## Question

A horizontal wafer surface carries a step with a vertical wall. Singly charged positive ions of mass $M$ cross a collisionless sheath of voltage drop $V$ and activate the surfaces they strike. Their transverse temperature is $T_i$, with $k_BT_i\ll eV$. Derive the ion dose on one unshadowed vertical wall relative to the dose on the horizontal surface. Evaluate the result for $\mathrm{H_2^+}$ at a bias of 50 V and $k_BT_i=$ 0.1 eV.

## Solution

### Premises and conventions

The $z$ axis points down, from the plasma to the wafer. The $x$ axis points horizontally into the wall, so an ion can strike this wall if its velocity component $v_x$ is positive. A **dose** is the number of ions that strike a surface per unit of its own area. Thus the wall dose is counted per unit of vertical wall area, not per unit of wafer footprint. The symbol $e$ is the positive elementary charge, and $V>0$ is the magnitude of the potential drop.

The derivation uses the following premises.

1. The sheath is planar, steady and uniform in $x$ and $y$. Its field points along $z$. The drop $V$ is counted from the plane where the ions enter to the top plane of the wafer.
2. The ions have no collisions between the entrance plane and the surface they strike.
3. All surfaces of the step are at one potential, and the space beside the wall, below the top plane, is field-free.
4. The ions enter with a half-Maxwellian velocity distribution of temperature $T_i$. With $\mathbf u$ the entrance velocity and $A$ a constant,
$$f_0(\mathbf u)=A\exp\!\left[-\frac{M(u_x^2+u_y^2+u_z^2)}{2k_BT_i}\right],\qquad u_z>0 .$$
5. Each ion is counted at its first impact. Reflected ions are not counted again.
6. The wall is unshadowed: the path of every ion that would reach it, traced backwards, meets no other solid surface.

The ratio sought is $R=D_{\rm wall}/D_{\rm hor}$. Both surfaces are treated for the same time under steady conditions, so each dose is a flux multiplied by that time. The time cancels, and
$$R=\frac{\Gamma_{\rm wall}}{\Gamma_{\rm hor}} .$$

### Step 1: Motion through the sheath

The field has no $x$ or $y$ component, so the transverse velocity is conserved:
$$v_x=u_x,\qquad v_y=u_y .$$
A singly charged ion gains the energy $eV$. Since the transverse kinetic energy is unchanged, the whole gain goes into the motion along $z$:
$$\frac{M v_z^2}{2}=\frac{M u_z^2}{2}+eV,\qquad v_z=\sqrt{u_z^2+\frac{2eV}{M}} .$$
Below the top plane there is neither a field nor a collision. The ions therefore travel in straight lines there and keep this velocity until impact.

### Step 2: Flux on the horizontal surface

Consider the class of ions whose entrance velocities lie in the element $d^3u$ around $\mathbf u$. The number that crosses unit area of the entrance plane per unit time is
$$d\Gamma=u_z f_0(\mathbf u)\,d^3u .$$
The sheath is steady and uniform in $x$ and $y$, and no ions are created or lost in it. The same flux $d\Gamma$ therefore crosses every parallel plane and arrives at the horizontal surface. Summing over classes gives
$$\Gamma_{\rm hor}=\int_{u_z>0}u_z f_0(\mathbf u)\,d^3u .$$
The integral separates. The two transverse Gaussian integrals give $2\pi k_BT_i/M$ together, and
$$\int_0^\infty u_z e^{-Mu_z^2/(2k_BT_i)}\,du_z=\frac{k_BT_i}{M}.$$
Hence
$$\Gamma_{\rm hor}=2\pi A\left(\frac{k_BT_i}{M}\right)^2 .$$

### Step 3: Flux on the wall

At the top plane the class has flux $d\Gamma$ along $z$ and velocity component $v_z$. Flux is density times velocity component, so its number density is
$$dn=\frac{d\Gamma}{v_z}.$$
Straight, parallel motion at constant velocity leaves this density unchanged beside the unshadowed wall.

During a time $dt$, the ions of this class that strike a wall area $S$ are those in an oblique cylinder with base $S$ and height $v_x\,dt$ perpendicular to the wall. Its volume is $S v_x\,dt$. The class therefore contributes $v_x\,dn$ to the wall flux if $v_x>0$, and nothing if $v_x\le 0$. Thus
$$\Gamma_{\rm wall}=\int_{u_x>0,\;u_z>0}\frac{u_x}{v_z}\,u_z f_0(\mathbf u)\,d^3u .$$

Dividing by $\Gamma_{\rm hor}$ turns the integral into an average over the ions that arrive at the horizontal surface. With $u_x^+=u_x$ for $u_x>0$ and $u_x^+=0$ otherwise,
$$R=\left\langle\frac{u_x^+}{v_z}\right\rangle .$$
The weight $u_zf_0$ is a product of a function of $u_x$, a function of $u_y$ and a function of $u_z$. Since $v_z$ depends on $u_z$ alone, the average factorises:
$$R=\langle u_x^+\rangle\left\langle\frac1{v_z}\right\rangle .$$

### Step 4: The transverse average

The normalised distribution of $u_x$ is a one-dimensional Maxwellian. Therefore
$$\langle u_x^+\rangle=\sqrt{\frac{M}{2\pi k_BT_i}}\int_0^\infty u_x e^{-Mu_x^2/(2k_BT_i)}\,du_x .$$
The integral equals $k_BT_i/M$, so
$$\langle u_x^+\rangle=\sqrt{\frac{k_BT_i}{2\pi M}} .$$
This average is normalised over ions of both signs of $u_x$, because both signs contribute to the horizontal flux. Its integrand contains positive $u_x$ alone, because one wall collects ions from one side. Using $\langle|u_x|\rangle$ instead would give twice this value, which is the sum for two walls facing in opposite directions.

### Step 5: The normal average

Define the dimensionless quantities
$$\eta=\frac{eV}{k_BT_i},\qquad \varepsilon=\frac{Mu_z^2}{2k_BT_i}.$$
Since $d\varepsilon=Mu_z\,du_z/(k_BT_i)$, the flux weight $u_z e^{-\varepsilon}du_z$ becomes, after normalisation, $e^{-\varepsilon}d\varepsilon$ on $0<\varepsilon<\infty$. The energy equation of Step 1 becomes
$$v_z=\sqrt{\frac{2k_BT_i}{M}}\sqrt{\eta+\varepsilon}.$$
It follows that
$$\left\langle\frac1{v_z}\right\rangle=\sqrt{\frac{M}{2k_BT_i}}\int_0^\infty\frac{e^{-\varepsilon}}{\sqrt{\eta+\varepsilon}}\,d\varepsilon .$$

Multiplication by the transverse average cancels both $M$ and the prefactor $k_BT_i$:
$$R=\frac{1}{2\sqrt\pi}\int_0^\infty\frac{e^{-\varepsilon}}{\sqrt{\eta+\varepsilon}}\,d\varepsilon .$$
Now put $s=\sqrt{\eta+\varepsilon}$, so that $\varepsilon=s^2-\eta$ and $d\varepsilon=2s\,ds$. Then
$$R=\frac{e^\eta}{\sqrt\pi}\int_{\sqrt\eta}^\infty e^{-s^2}\,ds=\frac12\,e^\eta\,\mathrm{erfc}\sqrt\eta .$$
This expression follows from the premises for any ratio $\eta\ge0$.

**Check at zero voltage.** For $\eta=0$ the formula gives $R=1/2$. The same value follows from geometry. Let $\vartheta$ be the polar angle from $z$ and $\varphi$ the azimuth from $x$. For an isotropic downward distribution the common speed integral cancels, and
$$R=\frac{\displaystyle\int_0^{\pi/2}\sin^2\vartheta\,d\vartheta\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi}{\displaystyle 2\pi\int_0^{\pi/2}\sin\vartheta\cos\vartheta\,d\vartheta}=\frac{\pi/2}{\pi}=\frac12 .$$

### Step 6: The limit of a large sheath voltage

The condition $k_BT_i\ll eV$ means $\eta\gg1$. Two bounds give the limit.

*Upper bound.* For $\varepsilon>0$ we have $1/\sqrt{\eta+\varepsilon}<1/\sqrt\eta$. The weight $e^{-\varepsilon}$ integrates to 1, hence
$$R<\frac{1}{2\sqrt{\pi\eta}} .$$

*Lower bound.* The function $1/\sqrt{\eta+\varepsilon}$ is convex in $\varepsilon$. By Jensen's inequality, its average is at least its value at the mean of $\varepsilon$. That mean is $\int_0^\infty\varepsilon e^{-\varepsilon}d\varepsilon=1$, hence
$$R\ge\frac{1}{2\sqrt{\pi(\eta+1)}} .$$

The ratio of the lower bound to the upper bound is $\sqrt{\eta/(\eta+1)}$, which tends to 1 as $\eta\to\infty$. Both bounds thus enclose the same leading term:
$$\boxed{\,R\simeq R_0=\frac{1}{2\sqrt{\pi\eta}}=\sqrt{\frac{k_BT_i}{4\pi eV}}\,}\qquad(k_BT_i\ll eV).$$

The bounds also limit the error. The tangent to the convex function $(1+y)^{-1/2}$ at $y=0$ lies below it, so $(1+y)^{-1/2}\ge1-y/2$. With $y=1/\eta$,
$$0<\frac{R_0-R}{R_0}\le1-\left(1+\frac1\eta\right)^{-1/2}\le\frac{1}{2\eta}.$$

Towards small $\eta$ the full dose ratio levels off near 1/2, while the boxed formula keeps rising. The curves show $R=\tfrac12e^\eta\,\mathrm{erfc}\sqrt\eta$ between its upper bound $R_0$ and its lower bound as functions of $\eta$, the only parameter that enters. At large $\eta$ all three merge.

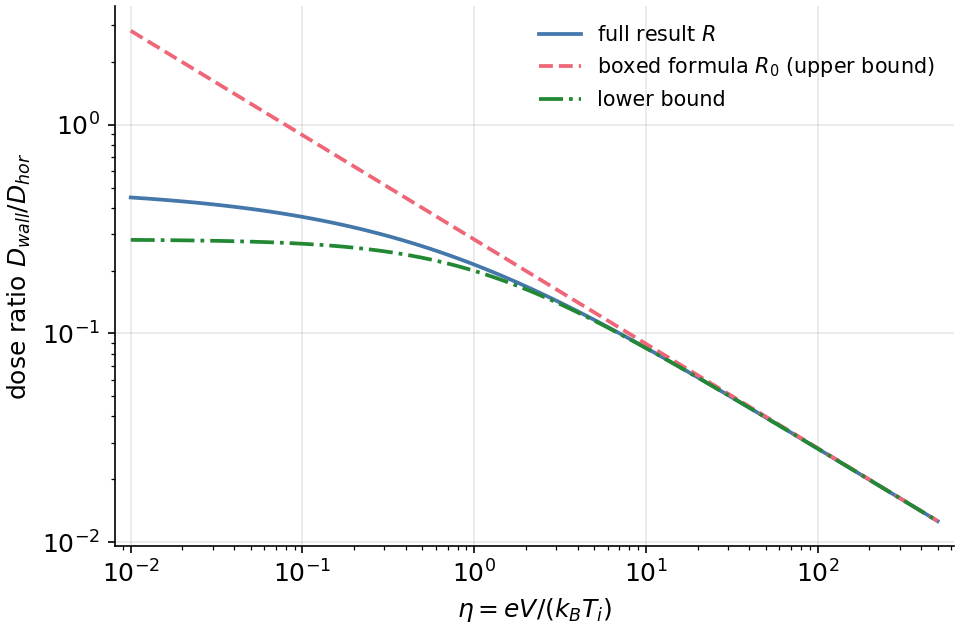

The boxed result does not require the normal entrance energy to be thermal. Let this energy have any distribution independent of the transverse velocity, with flux-weighted mean $\bar K$. The same two bounds then apply with $\eta+1$ replaced by $\eta+\bar K/(k_BT_i)$. Their ratio is $\sqrt{eV/(eV+\bar K)}$, so the same leading term follows when $\bar K\ll eV$.

### Step 7: The condition for an unshadowed wall

An isolated step has no opposing wall. For a trench, premise 6 can be turned into a condition on its shape. Let the trench have width $w$, be long in the $y$ direction and have both top edges in the top plane. Consider a point on the wall at depth $d$.

An ion that reaches this point has spent the time $d/v_z$ below the top plane and has moved sideways by $v_xd/v_z$. It has cleared the opposing edge if this distance is less than $w$. The admitted range is therefore
$$0<v_x<\frac{w v_z}{d}.$$
In the limit of Step 6, set $v_z=\sqrt{2eV/M}$. The shadowed ratio is then
$$R_d=\frac1{v_z}\sqrt{\frac{M}{2\pi k_BT_i}}\int_0^{wv_z/d}v_xe^{-Mv_x^2/(2k_BT_i)}\,dv_x .$$
The antiderivative of the integrand is $-(k_BT_i/M)e^{-Mv_x^2/(2k_BT_i)}$. At the upper limit, the exponent is
$$-\frac{M}{2k_BT_i}\,\frac{w^2}{d^2}\,\frac{2eV}{M}=-\eta\frac{w^2}{d^2}.$$
Consequently
$$R_d=R_0\left[1-\exp\!\left(-\eta\frac{w^2}{d^2}\right)\right].$$
The wall is effectively unshadowed where $\eta w^2/d^2\gg1$, and $R_d$ then tends to $R_0$. If a relative loss $\lambda$ is tolerated, with $0<\lambda<1$, the greatest permitted depth follows from $\exp(-\eta w^2/d^2)=\lambda$:
$$\frac{d_{\max}}{w}=\sqrt{\frac{\eta}{\ln(1/\lambda)}} .$$

### Numerical illustration: $\mathrm{H_2^+}$ treatment

The model sets the full sheath drop equal to the stated bias, $V=$ 50 V. With $k_BT_i=$ 0.1 eV,
$$\eta=\frac{eV}{k_BT_i}$$
has the value 500. The boxed formula gives

$R_0=$ 0.0126.

The two velocities in the ratio provide a check. For an ion mass of 2.016 amu, the transverse average $\sqrt{k_BT_i/(2\pi M)}$ is 873 m/s, and the impact velocity $\sqrt{2eV/M}$ is 6.92 × 10⁴ m/s. Their quotient is 0.0126, in agreement with $R_0$. The mass affects both velocities but not their quotient.

The expression $\tfrac12e^\eta\,\mathrm{erfc}\sqrt\eta$ gives 0.012603, compared with 0.012616 from the boxed formula. The relative difference is below the derived limit $1/(2\eta)=$ 0.00100.

For a prescribed horizontal dose of 10¹⁶ ions per cm², the unshadowed wall receives 1.26 × 10¹⁴ ions per cm². The horizontal surface thus receives 79.3 times the wall dose. In a trench, with a tolerated relative loss $\lambda=$ 0.01, the unshadowed value may be used down to a depth of 10.4 trench widths.

**Answer:** $D_{\rm wall}/D_{\rm hor}=\sqrt{k_BT_i/(4\pi eV)}=$ 0.0126, or 1.26 % of the horizontal ion dose on one unshadowed wall.